A leading edge that arrives late, or a trailing edge that arrives early, cuts into the nominal interval in which a bit can be sampled correctly. For edges split equally between two Dirac peaks a distance $DJ$ apart, each broadened by Gaussian jitter of standard deviation $\sigma$, the total jitter is

$$
TJ = DJ + 2q\sigma,\qquad Q(q)=\frac{2B}{r}.
$$

Here $r$ is the transition density, $B$ is the error budget of one eye edge, and

$$
Q(z)=\int_z^\infty \varphi(u)\,du=\tfrac12\operatorname{erfc}\!\left(\frac{z}{\sqrt2}\right),\qquad \varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}} .
$$

## Premises and conventions

1. The signal is binary, with unit interval $T$. The bit under study has its leading boundary nominally at time $0$ and its trailing boundary at $T$. The receiver samples it once, at time $t$ with $0<t<T$.
2. A boundary carries a transition with probability $r$. Given a transition, its displacement from the nominal boundary is $x$, measured relative to the sampling clock and positive when late.
3. The displacement is $x=D+G$. The deterministic part $D$ equals $+DJ/2$ or $-DJ/2$, each with probability $1/2$. The random part $G$ is Gaussian with mean zero and standard deviation $\sigma>0$, independent of $D$. Thus $DJ\ge 0$ denotes the separation of the two peaks.
4. There is no voltage noise. A wrong decision requires that the leading edge of the bit arrives after $t$ or that its trailing edge arrives before $t$.
5. The allowed error probability per bit is $P$, divided equally between the two eye edges, so $B=P/2$. The budget satisfies $0<2B/r<1/2$, which makes $q$ positive.
6. At each eye edge, the peak farther from the sampling point is neglected. Step 6 bounds the resulting change in $TJ$.

## Derivation

### Step 1: density of the edge position

For a fixed value of $D$, the displacement is Gaussian with mean $D$. Averaging over the two equally likely values gives

$$
p(x)=\frac{1}{2\sigma}\left[\varphi\!\left(\frac{x-DJ/2}{\sigma}\right)+\varphi\!\left(\frac{x+DJ/2}{\sigma}\right)\right].
$$

Replacing $x$ by $-x$ exchanges the two terms, because $\varphi$ is even. Hence $p(-x)=p(x)$.

### Step 2: errors from the leading edge

The leading edge causes an error event when a transition is present and its displacement exceeds $t$. The probability is

$$
P_L(t)=r\int_t^\infty p(x)\,dx .
$$

In the first term of $p$, substitute $u=(x-DJ/2)/\sigma$; in the second, $u=(x+DJ/2)/\sigma$. In both cases $dx=\sigma\,du$, so

$$
P_L(t)=\frac r2\left[Q\!\left(\frac{t-DJ/2}{\sigma}\right)+Q\!\left(\frac{t+DJ/2}{\sigma}\right)\right].
$$

The first term belongs to the late peak, which is nearer to the sampling point. The second belongs to the early peak.

### Step 3: errors from the trailing edge

The trailing edge arrives at $T+x$. It precedes the sample when $x<t-T$, which gives

$$
P_R(t)=r\int_{-\infty}^{t-T}p(x)\,dx
=r\int_{T-t}^{\infty}p(x)\,dx=P_L(T-t).
$$

The middle equality uses the evenness of $p$. The two eye edges are therefore mirror images about $T/2$.

### Step 4: position of each eye edge

Keep the near peak and set its contribution equal to the budget $B$ at the time $t_L$:

$$
\frac r2\,Q\!\left(\frac{t_L-DJ/2}{\sigma}\right)=B .
$$

Define $q=(t_L-DJ/2)/\sigma$. Then

$$
Q(q)=\frac{2B}{r},\qquad t_L=\frac{DJ}{2}+q\sigma .
$$

The factor 2 appears because half of the transitions belong to the near peak. The solution is unique: $Q'(z)=-\varphi(z)<0$, and $Q$ falls from 1 to 0 along the real line. The same monotonicity shows that the near-peak contribution stays at or below $B$ for every $t\ge t_L$.

By the mirror symmetry of Step 3, the trailing eye edge lies at

$$
t_R=T-t_L=T-\frac{DJ}{2}-q\sigma .
$$

### Step 5: eye opening and total jitter

The horizontal eye opening is the distance between these two times:

$$
W=t_R-t_L=T-DJ-2q\sigma .
$$

Total jitter is defined as the part of the unit interval lost from the opening:

$$
\boxed{TJ=T-W=DJ+2q\sigma,\qquad Q(q)=\frac{2B}{r}}
$$

Each side loses $DJ/2+q\sigma$, so $DJ$ enters once and $q\sigma$ enters twice.

The eye is open when $W\ge0$. For a sample with $t_L\le t\le t_R$, premise 4 and the union bound give

$$
P_{\text{err}}(t)\le P_L(t)+P_R(t)\le 2B=P,
$$

where the second inequality uses the near-peak terms. No independence between the two edges is needed. If $T=TJ$, then $t_L=t_R$ and both near-peak terms equal $B$ at the single remaining sampling time. Their sum is then $P$, which is why the budget per edge is $P/2$.

### Step 6: bound on the neglected peak

Let $d=DJ/\sigma$. With both peaks retained, $q$ is replaced by the number $q_*$ that satisfies

$$
Q(q_*)+Q(q_*+d)=\frac{2B}{r}=Q(q).
$$

The added term is positive and $Q$ decreases, so $q_*>q$. Neglecting the far peak therefore underestimates the total jitter. To bound the difference, take $a\ge0$ and $s\ge0$ and shift the integration variable:

$$
Q(a+s)=\int_a^\infty\varphi(u+s)\,du
=\int_a^\infty\varphi(u)\,e^{-us-s^2/2}\,du
\le e^{-as-s^2/2}\,Q(a).
$$

The inequality holds because $u\ge a$ throughout the integral. Apply it first with $a=q_*$ and $s=d$. Since $q_*>q$,

$$
Q(q)\le(1+\varepsilon)\,Q(q_*),\qquad
\varepsilon=e^{-qd-d^2/2}.
$$

Apply it next with $a=q$ and $s=\delta=q_*-q$, dropping the factor $e^{-\delta^2/2}\le1$:

$$
Q(q_*)\le e^{-q\delta}\,Q(q).
$$

Combining the two inequalities gives $e^{q\delta}\le1+\varepsilon$. Because $\ln(1+\varepsilon)\le\varepsilon$,

$$
0<TJ_*-TJ=2\sigma\delta\le\frac{2\sigma}{q}\ln(1+\varepsilon)\le\frac{2\sigma\varepsilon}{q},
$$

where $TJ_*=DJ+2q_*\sigma$ is the total jitter with both peaks retained.

### Step 7: the largest permitted random jitter

Suppose the design requires an opening of at least $W_{\min}$, with $W_{\min}\le T-DJ$. Inserting $W\ge W_{\min}$ into the result of Step 5 and solving for $\sigma$ gives

$$
\sigma\le\sigma_{\max}=\frac{T-DJ-W_{\min}}{2q}.
$$

At fixed $B$ and $r$, an increase of $\sigma$ costs $2q$ times as much opening as an equal increase of $DJ$.

## Numerical illustration: a die-to-die link

Consider a model link with a unit interval of 62.5 ps and an allowed error probability of 10⁻¹⁵ per bit. The required opening is 30 ps. The assumed model parameters are a transition density of 0.5, a peak separation of 8 ps and a Gaussian jitter of 1.2 ps.

**Budget per edge.** Half of the allowed error probability is $B=P/2$, or 5.00 × 10⁻¹⁶. The tail probability to be solved for is $2B/r$, or 2.00 × 10⁻¹⁵.

**Gaussian multiplier.** Solving $Q(q)=2B/r$ gives $q$ = 7.855.

**Timing budget.** The formulas of Steps 4, 5 and 7 then give:

| Quantity | Expression | Value (ps) |
|---|---|---:|
| Deterministic part | $DJ$ | 8.00 |
| Random part | $2q\sigma$ | 18.85 |
| Total jitter | $DJ+2q\sigma$ | 26.85 |
| Leading eye edge | $t_L$ | 13.43 |
| Trailing eye edge | $t_R$ | 49.07 |
| Eye opening | $T-TJ$ | 35.65 |
| Random jitter limit | $\sigma_{\max}$ | 1.56 |

**Far peak.** The bound $2\sigma\varepsilon/q$ on the change in total jitter evaluates to 1.2 × 10⁻³³ ps.

The model link meets its requirement: its opening exceeds 30 ps, and equivalently its Gaussian jitter lies below $\sigma_{\max}$. Total jitter takes up 43.0 percent of the unit interval.

The two eye edges draw together as the allowed error probability $P$ is lowered. The curves show $t_L$ and $t_R$ against $P$, with $T$ = 62.5 ps, $DJ$ = 8 ps, $\sigma$ = 1.2 ps and $r$ = 0.5 held fixed. Their vertical separation is the opening $W$, which is 35.65 ps at the marked error probability of the model link.

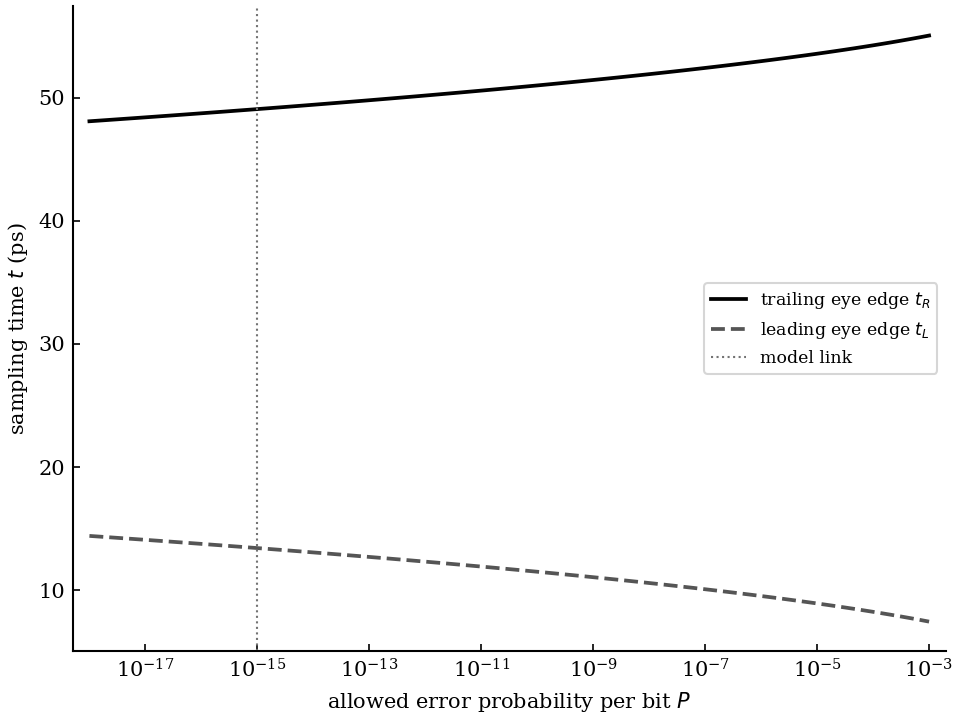

